X-ray limit of a Bayard–Alpert gauge: a two-surface model

In a Bayard–Alpert gauge an electron current Ie ends on a cylindrical grid, and ions formed inside the grid flow to an axial collector wire. The sensitivity S is defined by the ion current Ii = S p Ie at pressure p. Electrons striking the grid also produce soft X-rays, which eject photoelectrons from the collector. A departing electron gives a current of the same sign as an arriving positive ion, so the two currents add.

Model

Take two infinitely long coaxial cylinders: the grid, of radius rg, and the collector, of radius rc < rg. Per incident electron the grid emits η photons inward, uniformly over its surface and according to Lambert's cosine law. Photons that travel outward or reach the grid again are lost. The collector absorbs every photon striking it and releases Y electrons per photon, none of which return. The parameters η, Y and S are independent of p and Ie.

Solution

By symmetry one emitting point represents the whole grid. Let ψ be a ray's tilt out of the cross-sectional plane and φ the angle between its projection and the inward normal, both between −π/2 and π/2. The angle θ to the normal obeys cos θ = cos ψ cos φ, and the solid-angle element is dΩ = cos ψ dψ dφ. Integrating the Lambert probability cos θ dΩ/π over ψ gives

dP = (1/2) cos φ dφ = db/(2rg), with b = rg sin φ.

The impact parameter b relative to the axis is therefore uniformly distributed between −rg and rg. A ray hits the collector when |b| < rc, so the fraction intercepted is

Fgc = rc/rg. (1)

The photoelectron current is Ix = ηY Fgc Ie, and the gauge indicates (Ii + Ix)/(S Ie) = p + px, where

px = ηY rc/(rg S). (2)

This X-ray limit is the pressure at which the ion and photoelectron currents are equal. It is independent of Ie because both are proportional to Ie.

Comparison with the general statement

Let Fgc and Fcg be the fractions of uniform Lambertian emission passing from grid to collector and from collector to grid. For surface areas Ag and Ac, the reciprocity theorem states Ag Fgc = Ac Fcg. A convex collector cannot irradiate itself, so Fcg = 1 when the grid encloses it, and

px = ηY Ac/(Ag S).

The areas per unit length, 2πrc and 2πrg, reproduce (2) for any rc < rg.

The cosine law matters. Photons spread evenly over the inward hemisphere would give dP = dφ/π and Fgc = (2/π) arcsin(rc/rg), which tends to 2/π times (1) for a thin wire.

Numbers

Consider a platinum-coated molybdenum collector in a surface-analysis chamber. The coating is assumed opaque, so Y belongs to the coating and rc includes its thickness. Photoemission is energetically allowed: an assumed electron impact energy of 150 eV exceeds the Pt(111) work function of 5.91 eV (compiled value, Tran 2019).

Assume the model parameters rg = 10 mm, rc = 0.1 mm, η = 10⁻⁶, Y = 0.05 and S = 0.1 Pa⁻¹. Then Fgc = 0.010 and px = 5.0 × 10⁻⁹ Pa. At Ie = 1 mA and p = 10⁻⁸ Pa, the currents are Ii = 1.0 × 10⁻¹² A and Ix = 5.0 × 10⁻¹³ A, so the model gauge reads 1.5 × 10⁻⁸ Pa, too high by 50%. Reducing rc to 0.025 mm at fixed η, Y and S lowers px to 1.25 × 10⁻⁹ Pa and the excess to 12.5%.

The indicated pressure p + px is plotted against the true pressure p for rc = 0.1 mm and 0.025 mm, with rg = 10 mm, η = 10⁻⁶, Y = 0.05 and S = 0.1 Pa⁻¹ held fixed. Each curve follows the line of a gauge without X-ray current at high pressure, reads twice the true pressure at the marked value p = px, and levels off at px as p falls further. The thinner collector lowers this floor in proportion to its radius, from 5.0 × 10⁻⁹ Pa to 1.25 × 10⁻⁹ Pa.

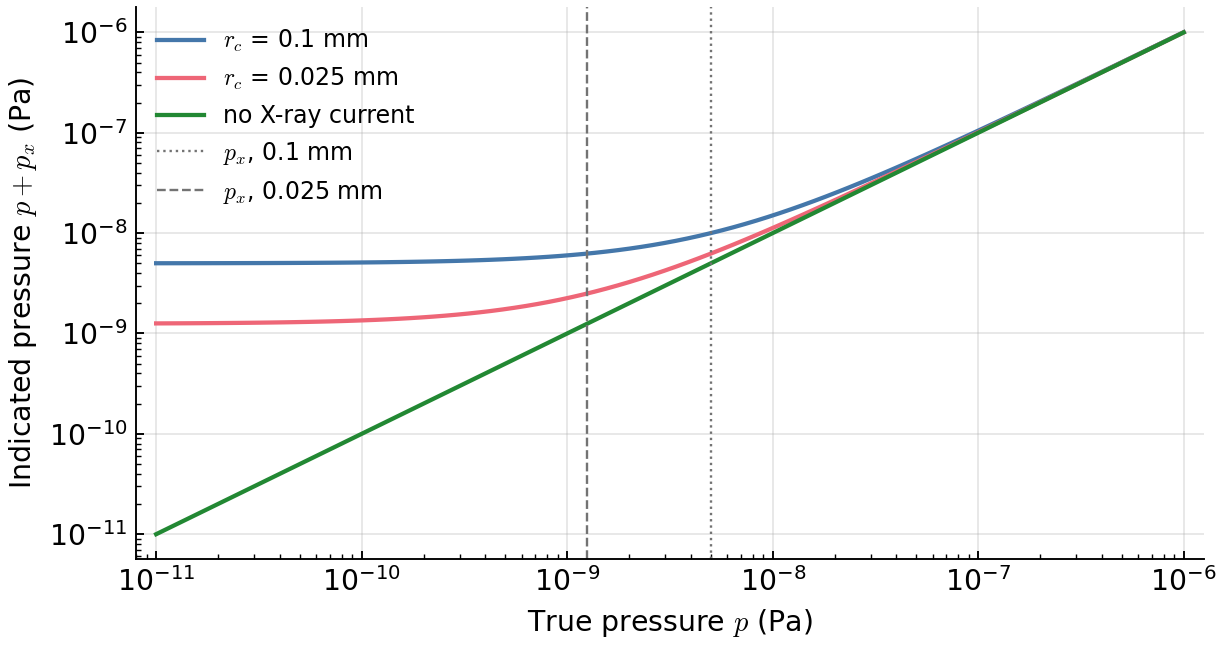

